# Reservoir width of a nanowire heterojunction

Dear colleague,

When you switch off germanium to start the silicon segment of your wire, the droplet still holds germanium and passes it on to the crystal. The solid composition then decays as

$$x_s(z)=x_s(0)\,e^{-z/w},\qquad w=\frac{2R\,c_L}{3k\,c_S}.$$

A model with one germanium atom and two states gives this law in closed form.

## Conventions and premises

The length $z$ is measured along the wire from the point where the germanium supply stops. The wire has radius $R$ and a flat growth front of area $A=\pi R^2$. The droplet is a hemisphere of the same radius. The atomic densities of liquid and solid, $c_L$ and $c_S$, count all atoms per volume and are constant.

The fractions $x_l$ and $x_s$ are germanium atoms divided by all atoms, in the liquid and in the layer just formed. The count in the liquid includes gold, aluminium and silicon. The partition rule is $x_s=kx_l$ with constant $k$, the dilute limit.

The liquid is well mixed. After the switch, silicon from the gas replaces every atom that solidifies, so the total number of liquid atoms $N_L$ stays fixed. Germanium leaves the droplet through the growth front alone, and it stays where it solidifies.

The hemisphere has volume $2\pi R^3/3$, hence

$$N_L=\frac{2\pi R^3}{3}\,c_L .$$

## One atom, two states

Put a single germanium atom in the droplet. It is either in the liquid (L) or in the solid (S). While it is in the liquid, $x_l=1/N_L$. A new slice of thickness $dz$ contains $c_SA\,dz$ atoms, of which a mean fraction $k/N_L$ is germanium. The probability that our atom is captured in this slice is therefore

$$\frac{k\,c_SA}{N_L}\,dz=\frac{dz}{w},\qquad w=\frac{N_L}{k\,c_SA}=\frac{2R\,c_L}{3k\,c_S}.$$

The last step inserts $N_L$ and $A=\pi R^2$. The factor 2/3 is the hemisphere's volume divided by $\pi R^3$.

The two probabilities obey

$$\frac{d}{dz}\begin{pmatrix}P_L\\P_S\end{pmatrix}=\frac1w\begin{pmatrix}-1&0\\1&0\end{pmatrix}\begin{pmatrix}P_L\\P_S\end{pmatrix},\qquad \begin{pmatrix}P_L\\P_S\end{pmatrix}_{z=0}=\begin{pmatrix}1\\0\end{pmatrix}.$$

The matrix, with its prefactor, has eigenvalues $0$ and $-1/w$, and the solution is

$$P_L=e^{-z/w},\qquad P_S=1-e^{-z/w}.$$

The atom is captured between $z$ and $z+dz$ with probability $e^{-z/w}dz/w$. Its mean capture depth is

$$\int_0^\infty z\,\frac{e^{-z/w}}{w}\,dz=w .$$

So the reservoir width is the mean length of wire that grows before a given germanium atom solidifies.

Dividing the capture probability by the $c_SA\,dz$ atoms of the slice gives the mean solid composition, $(k/N_L)\,e^{-z/w}$. This is the law above with the initial liquid fraction $1/N_L$.

## Comparison with the general statement

For a droplet with any initial germanium fraction $x_0$ in the dilute limit, the balance per grown length is

$$N_L\frac{dx_l}{dz}=-k\,x_l\,c_SA .$$

Its solution is $x_l=x_0e^{-z/w}$, so $x_s=kx_0e^{-z/w}$, with the same $w$. The one-atom result multiplied by $n_0=N_Lx_0$ is identical to it at every $z$. The integrated tail confirms the count:

$$\int_0^\infty c_SA\,k\,x_0\,e^{-z/w}\,dz=c_SA\,k\,x_0\,w=N_Lx_0 .$$

All the germanium that was in the droplet ends up in the tail. The growth rate has dropped out, because both sides of the balance are counted per grown length.

The one-atom model adds the scatter between wires. Let $n_0$ atoms be captured independently. Each is still in the liquid with probability $p=e^{-z/w}$, so the number left has mean $n_0p$ and variance $n_0p(1-p)$. Its relative standard deviation is

$$\sqrt{\frac{1-p}{n_0\,p}}=\sqrt{\frac{e^{z/w}-1}{n_0}} .$$

The general statement describes the mean of this distribution.

## Numbers for a low-solubility droplet

Take a wire of radius 25 nm whose solid germanium fraction at the switch is 0.05. The gold-aluminium droplet enters as a model with assumed parameters: a liquid germanium fraction $x_0$ of 0.005, a liquid density of 6 × 10²² cm$^{-3}$ and a solid density of 5 × 10²² cm$^{-3}$. The widths below are results of this model, not measured properties of the alloy.

The partition coefficient is $k=x_s(0)/x_0$ = 10, and the reservoir width is $w$ = 2 nm. The profile follows:

| $z/w$ | $z$ (nm) | $P_L$ | $P_S$ | $x_s$ |
|---|---|---|---|---|
| 0 | 0 | 1 | 0 | 0.05 |
| 1 | 2 | 0.368 | 0.632 | 0.0184 |
| 2 | 4 | 0.135 | 0.865 | 0.00677 |
| 3 | 6 | 0.0498 | 0.950 | 0.00249 |

The droplet holds $N_L$ = 1.96 × 10⁶ atoms, of which $n_0$ = 9820 are germanium at the switch. At $z=w$ the number of germanium atoms left in the liquid scatters between identically prepared wires by 1.32 % of its mean.

To see what low solubility does, eliminate $k$:

$$w=\frac{2R\,c_L}{3c_S}\,\frac{x_0}{x_s(0)} .$$

At fixed radius, densities and initial solid composition, the width is proportional to the germanium fraction in the liquid. A comparison droplet with an assumed liquid fraction of 0.05 and otherwise equal data gives 20 nm. The low-solubility droplet makes the sharper junction because it stores less germanium for the same solid composition.

The length $z$ is varied in the plot of $x_s(z)$ for both droplets, with the radius fixed at 25 nm, $x_s(0)$ at 0.05, and the liquid and solid densities at 6 × 10²² and 5 × 10²² cm$^{-3}$. Both curves start at the same composition, but the low-solubility droplet reaches $x_s(0)/e$ after 2 nm and the comparison droplet only after 20 nm.

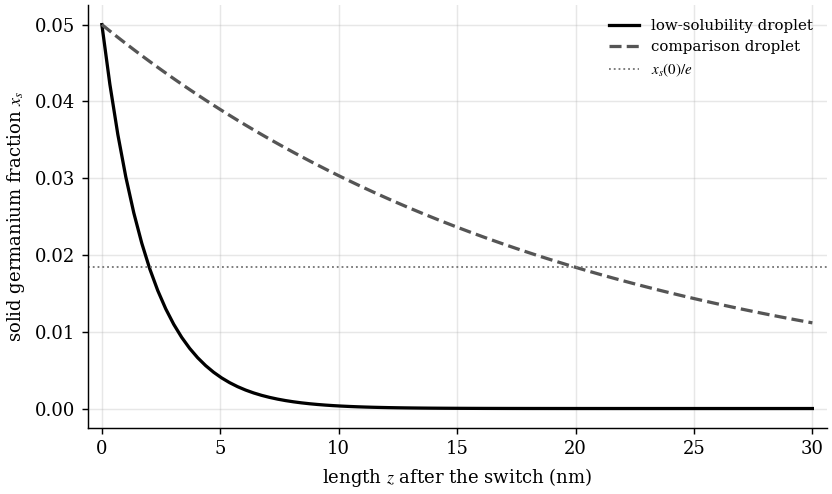

## Reading the width from your composition profile

Suppose you average the composition over adjacent slices of equal thickness $b$. The average over the slice that starts at $z$ is

$$\bar x_s(z)=\frac1b\int_z^{z+b}x_s(u)\,du=x_s(z)\,\frac{w}{b}\left(1-e^{-b/w}\right).$$

The last two factors are the same for every slice, so they cancel in the ratio of neighbours:

$$w=\frac{b}{\ln\left[\bar x_s(z)/\bar x_s(z+b)\right]} .$$

For slices of 1 nm, the model gives mean fractions of 0.0393 in the first slice and 0.0239 in the second. Their ratio returns $w$ = 2 nm, so the slice averaging does not bias the width. With $R$ and the two densities known, the partition coefficient then follows from your profile as

$$k=\frac{2R\,c_L}{3w\,c_S}.$$